Lecturer: Take a nonrelativistic particle of mass m, wave vector 𝐤, energy E = ħ²k²/(2m) and speed v = ħk/m. It meets a real, static, central potential V(r) that diverges no faster than 1/r at the origin and decays exponentially far away. Bold letters are vectors, and the same letters in plain type are their lengths. The differential cross section dσ/dΩ is the number of particles scattered per unit time and unit solid angle, divided by the incident flux. We want it to lowest order in V, and then for 500 eV electrons on ground-state hydrogen atoms.

Student: Fix the Fourier convention first, or I cannot check your factors of 2π.

Lecturer: With final wave vector 𝐤′ and 𝐪 = 𝐤′ − 𝐤, define

Ṽ(q) = ∫ V(r) exp(−i𝐪·𝐫) d³r = (4π/q) ∫₀^∞ r V(r) sin(qr) dr.   (1)

The second form follows because the exponential, averaged over directions, is sin(qr)/(qr). By our premises Ṽ is real, continuous and bounded by a constant times 1/q. If k′ = k and θ is the angle between 𝐤 and 𝐤′, then q² = 2k²(1 − cos θ), so

q = 2k sin(θ/2).   (2)

The result to be derived is the Born cross section,

dσ/dΩ = [m/(2πħ²)]² |Ṽ(q)|².   (3)

First route: a transition rate in a box

Lecturer: Put the particle in a periodic cube of side D. The free states are exp(i𝐤·𝐫)/√(D³), one for each volume (2π/D)³ of wave-vector space. For a cube much larger than the range of V, the matrix element from 𝐤 to 𝐤′ is M = Ṽ(q)/D³. Expand the state in free states with coefficients c(𝐤′) exp(−iE′t/ħ), where E′ is the energy belonging to 𝐤′. The Schrödinger equation becomes

iħ dc(𝐤′)/dt = Σ ⟨𝐤′|V|𝐤″⟩ exp[i(E′ − E″)t/ħ] c(𝐤″),

with the sum over 𝐤″. At t = 0 let c(𝐤) = 1 and let the other coefficients vanish. First order in V means inserting these initial values on the right. With ω = (E′ − E)/ħ and 𝐤′ ≠ 𝐤,

c(𝐤′) = [M/(iħ)] ∫₀ᵗ exp(iωt′) dt′,

|c(𝐤′)|² = 4|M|² sin²(ωt/2)/(ħω)².   (4)

Student: At ω = 0 that grows as t², and elsewhere it oscillates. Neither behaviour is a constant rate.

Lecturer: A detector collects all final states in a solid angle dΩ, so we must sum (4) over them. As D → ∞ the sum becomes an integral. A shell of thickness dk′ holds (D/2π)³ k′² dk′ dΩ states, and dE′ = ħ²k′ dk′/m. The number of states per unit energy and unit solid angle is therefore

ρ(E′) = D³ m k′/[(2π)³ħ²].   (5)

For a fixed final direction write g(E′) = ρ|M|², with g = 0 for E′ < 0. Substituting x = ωt/2 gives the probability of arrival in dΩ:

dP = (2t/ħ) dΩ ∫ g(E + 2ħx/t) (sin²x/x²) dx,   (6)

with x running over the real line. The peak of (4) has a height proportional to t² and a width proportional to 1/t, which leaves one power of t.

Student: You still have g under the integral, and you have not imposed energy conservation.

Lecturer: Both are settled by taking t large. The function g is continuous, and it is bounded because ρ grows as k′ while |Ṽ|² falls at least as fast as 1/q². By dominated convergence the integral tends to g(E) times ∫ (sin²x/x²) dx = π. This selects k′ = k, so (2) applies, and dP/t tends to the golden-rule rate

dΓ = (2π/ħ) |M|² ρ(E) dΩ = m k |Ṽ(q)|² dΩ/(4π²ħ³D³).   (7)

Student: A probability that grows linearly will pass one. And your rate depends on a box that you invented.

Lecturer: The order of limits is D → ∞ first, at fixed t, and large t afterwards. Since dP is proportional to 1/D³, it stays below one in that order. The incident state has density 1/D³ and speed v, so its flux is ħk/(mD³). Dividing (7) by this flux cancels both the volume and the explicit factor k:

dσ/dΩ = m² |Ṽ(q)|²/(4π²ħ⁴).

That is (3).

Student: Then a large box makes the probability as small as I like, and first order should hold for a potential of any strength.

Lecturer: That does not follow. The second-order amplitude contains two matrix elements, giving 1/D⁶, and a sum over intermediate states, giving D³. It scales as 1/D³, like the first-order amplitude. Enlarging the box does not suppress one relative to the other, so stopping at first order is a separate premise.

Second route: a stationary outgoing wave

Student: Then derive (3) with no box, no clock and no counting of states.

Lecturer: Work in infinite space at fixed energy. With U = (2m/ħ²)V, the stationary Schrödinger equation is

(∇² + k²)ψ = Uψ.   (8)

Consider G(R) = −exp(ikR)/(4πR). For R > 0 the radial Laplacian is (1/R) d²(RG)/dR², which equals −k²G. The flux of ∇G through a small sphere, 4πR² dG/dR, tends to 1 as R → 0. Hence (∇² + k²)G = δ³(𝐑), and a solution of

ψ(𝐫) = exp(i𝐤·𝐫) − (1/4π) ∫ [exp(ikR)/R] U(r′) ψ(𝐫′) d³r′,   (9)

where 𝐑 = 𝐫 − 𝐫′, solves (8).

Student: The function with exp(−ikR) passes the same two checks. You chose a sign.

Lecturer: That choice is the boundary condition. With the time factor exp(−iEt/ħ), exp(ikR) travels outward, and we require that the potential add outgoing waves to the incident one. Now move the detector far away. Let 𝐤′ be the vector of length k pointing along 𝐫. Then kR = kr − 𝐤′·𝐫′, up to terms of order kr′²/r, and 1/R tends to 1/r. The decay of U confines the integral, so as r → ∞

ψ → exp(i𝐤·𝐫) + f(θ) exp(ikr)/r,

f(θ) = −[m/(2πħ²)] ∫ exp(−i𝐤′·𝐫′) V(r′) ψ(𝐫′) d³r′.   (10)

The radial probability current is (ħ/m) Im(ψ* ∂ψ/∂r). For the outgoing wave it equals v|f|²/r², so v|f|² dΩ crosses the area r² dΩ per unit time. The incident wave has unit density and flux v. Thus dσ/dΩ = |f|².

Student: The current is quadratic in ψ. You have dropped the interference between the two waves, and it falls as 1/r, more slowly than the term you kept.

Lecturer: Its leading part is (v/r)(1 + cos θ) Re{f exp[ikr(1 − cos θ)]}. Multiply by r² dΩ and integrate over a smooth detector acceptance that vanishes near θ = 0. The factor 1 + cos θ removes the first boundary term at θ = π, and two integrations by parts in cos θ supply a factor 1/(kr)². The contribution therefore falls as 1/r, while that of the outgoing wave stays constant. We define the cross section at θ = 0 as the limit from nonzero angles.

Student: Equation (10) still contains the unknown ψ.

Lecturer: Here we expand in V. By (9), ψ is the incident wave plus terms of first and higher order. Since (10) already carries one factor V, the first-order amplitude follows on putting exp(i𝐤·𝐫′) for ψ:

f₁(θ) = −[m/(2πħ²)] Ṽ(q).   (11)

Here k′ = k by construction, so q obeys (2). Squaring (11) gives (3) again.

The screened Coulomb potential and the transport rate

Student: Apply it to a potential for which I can do the integral.

Lecturer: Take V = (Q/r) exp(−r/L), where Q is an energy times a length and L is the screening length. In (1) we need ∫₀^∞ exp(−r/L) sin(qr) dr = q/(q² + 1/L²). Hence Ṽ = 4πQ/(q² + 1/L²), and

dσ/dΩ = (2mQ/ħ²)²/(q² + 1/L²)².   (12)

The sign of Q appears in f₁ and drops out of this cross section.

Student: Integrating that over angles counts a grazing deflection as heavily as a reversal. It cannot be what sets the loss of directed motion.

Lecturer: For that we need a weight. Place N = nD³ fixed scatterers at independent, uniformly random positions 𝐗ⱼ in the box. The matrix element acquires the factor Σ exp(−i𝐪·𝐗ⱼ). In its squared modulus the N diagonal terms give one each, and the cross terms average to zero for any nonzero 𝐪 allowed by the box. The mean rate into dΩ is thus N dΓ = nv dσ, and the total collision rate is ν = nvσ, with σ = ∫ dσ.

A deflection through θ lowers the momentum along the previous direction by ħk(1 − cos θ), and the transverse change averages to zero over the azimuth. If successive collisions are independent, the mean momentum obeys d⟨𝐩⟩/dt = −νₜᵣ⟨𝐩⟩, with the transport rate

νₜᵣ = nvσₜᵣ,   σₜᵣ = ∫ (1 − cos θ) (dσ/dΩ) dΩ.   (13)

For (12) put A = 2mQL²/ħ², b = 4k²L² and z = q²L². Then dσ/dΩ = A²/(1 + z)², dΩ = 4π dz/b and 1 − cos θ = 2z/b, with z running from 0 to b. The integrals are

σ = 4πA²/(1 + b),

σₜᵣ = (8πA²/b²) [ln(1 + b) − b/(1 + b)].   (14)

Electrons on hydrogen

Student: A hydrogen atom is no static potential. It has an electron of its own, which can be excited.

Lecturer: So we add premises. The proton is fixed at the origin, m is the electron mass, and the forces are Coulomb forces. The projectile is treated as distinguishable from the bound electron, which leaves out exchange. With elementary charge e, put C = e²/(4πε₀) and a = ħ²/(mC), the Bohr radius. The bound electron, at 𝐬, has the ground state φ = exp(−s/a)/√(πa³), and the interaction is

W = −C/r + C/|𝐫 − 𝐬|.

In the first route, the initial and final states of an elastic collision both contain φ, so M contains the average of W over |φ|². In the second, expand the wave in atomic states. The excited components are of first order in W and act back on the ground-state component in second order. At first order both routes therefore use V(r) = ∫ |φ|² W d³s.

The radial probability density is h(s) = 4s² exp(−2s/a)/a³. By the shell theorem,

V(r) = −C/r + (C/r) ∫₀ʳ h ds + C ∫ᵣ^∞ (h/s) ds = −C (1/r + 1/a) exp(−2r/a).   (15)

This meets our conditions on V.

Student: That is not the screened Coulomb form, so you cannot quote (12).

Lecturer: We can use its transform. The function exp(−μr)/r transforms to 4π/(q² + μ²). Applying −∂/∂μ shows that exp(−μr) transforms to 8πμ/(q² + μ²)². Set μ = 2/a and u = q²a²/4. Then Ṽ = −πCa² [1/(1 + u) + 1/(1 + u)²], and (11) gives

f₁ = a(2 + u)/[2(1 + u)²],   dσ/dΩ = a²(2 + u)²/[4(1 + u)⁴].   (16)

The forward cross section is a² at every energy. For the angular integrals put κ = ka, so that u = κ² sin²(θ/2), dΩ = 4π du/κ² and 1 − cos θ = 2u/κ². Let y = 1 + u run from 1 to w = 1 + κ². The integrand for σ is then 1/y² + 2/y³ + 1/y⁴. Multiplying it by u = y − 1 gives the integrand for σₜᵣ, namely 1/y + 1/y² − 1/y³ − 1/y⁴. Thus

σ = (πa²/κ²) [7/3 − 1/w − 1/w² − 1/(3w³)],

σₜᵣ = (2πa²/κ⁴) [ln w + 1/6 − 1/w + 1/(2w²) + 1/(3w³)].   (17)

Student: Could a single screened Coulomb potential stand in for (15)?

Lecturer: Match the two amplitudes at large q, which requires Q = −C, and at q = 0, which requires L = a/√2. The screened amplitude is then a/(1 + 2u). The amplitude in (16), divided by it, is 1 + u/[2(1 + u)²]. Since (1 + u)² ≥ 4u, this ratio lies between 1 and 9/8, with its maximum at u = 1. The ratio of the Born cross sections lies between 1 and (9/8)² at every angle.

A forward peak dominates both cross sections, which are plotted against θ, in units of a², for 500 eV electrons. They start together at a² and fall by more than three orders of magnitude toward the backward direction. The hydrogen curve lies above the screened Coulomb curve by the largest factor at u = 1, marked at θ = 19°, and the two draw together again at large angles.

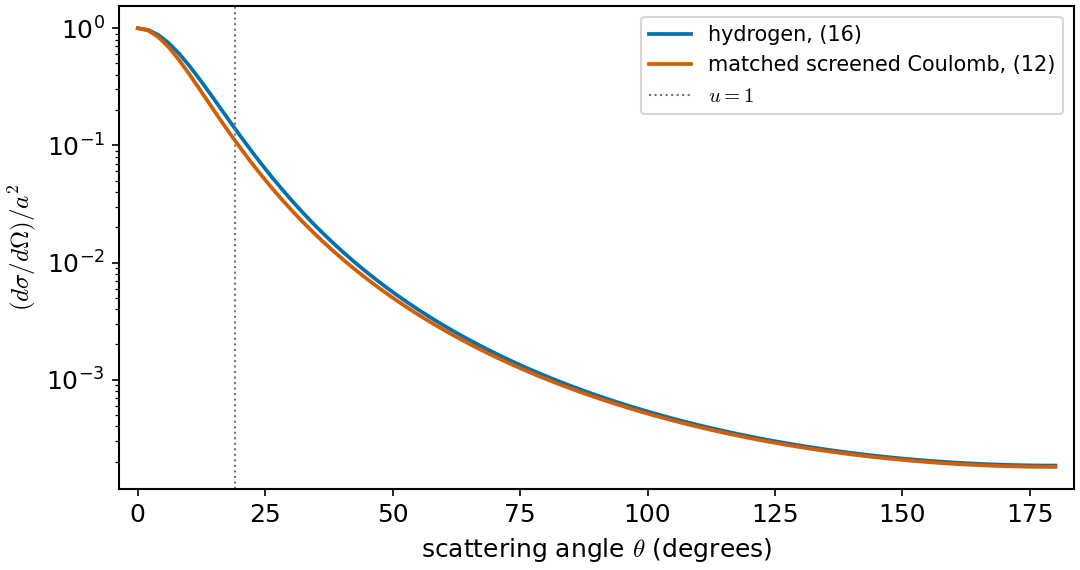

At 500 eV we have v = 1.33 × 10⁷ m/s and, with a = 0.0529 nm, κ = 6.06. The matched screening length is L = 0.0374 nm. The differential cross sections, in units of a², are:

θ = 10°: hydrogen 0.485, screened Coulomb 0.412
θ = 30°: hydrogen 0.0347, screened Coulomb 0.0285
θ = 90°: hydrogen 7.37 × 10⁻⁴, screened Coulomb 7.02 × 10⁻⁴
θ = 180°: hydrogen 1.85 × 10⁻⁴, screened Coulomb 1.80 × 10⁻⁴

For hydrogen, (17) gives σ = 5.52 × 10⁻²² m² and σₜᵣ = 4.91 × 10⁻²³ m². For the matched potential, (14) gives σ = 4.72 × 10⁻²² m² and σₜᵣ = 4.33 × 10⁻²³ m².

Student: To turn those into rates you need a density.

Lecturer: Let the electrons cross a model hydrogen process plasma with an assumed density n = 10²⁰ m⁻³ of ground-state atoms, and count the elastic collisions with those atoms. The model's rates from (17) are ν = 7.32 × 10⁵ s⁻¹ and νₜᵣ = 6.52 × 10⁴ s⁻¹. Their ratio, 11.2, is the mean number of such collisions in one momentum relaxation time 1/νₜᵣ, and it is independent of n.

What each route assumes

Student: Two derivations agree, but both stopped at first order. Their agreement cannot show that first order is enough.

Lecturer: It cannot. They share three premises: nonrelativistic motion, a static potential of short range, and truncation at first order in the amplitude. Neither uses an intermediate result of the other, so their agreement checks the coefficient of the term of second order in V in the cross section.

The first route further assumes a periodic box, a plane wave prepared at t = 0, and the limit D → ∞ taken before the limit of large t. It needs g to be bounded and continuous at E. Its truncation consists in freezing the coefficients on the right of their equation of motion. It delivers a rate, and the phase of the amplitude is lost on squaring in (4).

The second route assumes a stationary state, the outgoing boundary condition and a detector off the incident direction. For a potential of range L, the detector distance must satisfy r ≫ L and r ≫ kL². Up to (10) it makes no expansion in V. Its truncation consists in replacing ψ by the incident wave where V acts, and it delivers the amplitude with its sign.

Student: Then that replacement can be examined. How much does the wave change at the proton?

Lecturer: Put 𝐫 = 0 in (9), insert the incident wave on the right and integrate over directions. The first-order change is

ψ₁(0) = −(1/k) ∫₀^∞ U(r) exp(ikr) sin(kr) dr.

Write exp(ikr) sin(kr) = [exp(2ikr) − 1]/(2i) and use (15). The 1/r term is a Frullani integral and the other term is elementary. With the principal logarithm,

ψ₁(0) = (i/κ) ln(1 − iκ) + 1/[2(1 − iκ)].   (18)

This tends to 3/2 as κ → 0 and to zero as κ → ∞, so it is small compared with the incident amplitude, which is 1, at sufficiently high energy. At 500 eV its modulus is 0.45. That is the first dropped term of the wave at one point, and it supplies no error bound for the cross section.

Student: One objection remains. The amplitude (11) is real, yet for a real potential the optical theorem demands Im f(0) = kσ/(4π).

Lecturer: Our σ is of second order in V, so it must be compared with the second-order amplitude. Insert the first-order wave from (9) into (10) and set 𝐤′ = 𝐤:

f₂(0) = [1/(4π)²] ∬ U(r) U(r′) exp(−i𝐤·𝐑) [exp(ikR)/R] d³r d³r′.

Exchanging 𝐫 and 𝐫′ shows that the part of exp(−i𝐤·𝐑) odd in 𝐑 integrates to zero. The imaginary part of f₂(0) is therefore obtained by replacing exp(ikR)/R with sin(kR)/R. Now sin(kR)/R = (k/4π) ∫ exp(i𝐤′·𝐑) dΩ, taken over the directions of a vector 𝐤′ of length k. The two space integrals then factor into Ṽ and its complex conjugate, and

Im f₂(0) = (k/4π) ∫ |f₁|² dΩ = kσ/(4π).

The optical theorem thus holds at second order in V, with the same σ that the golden rule gives.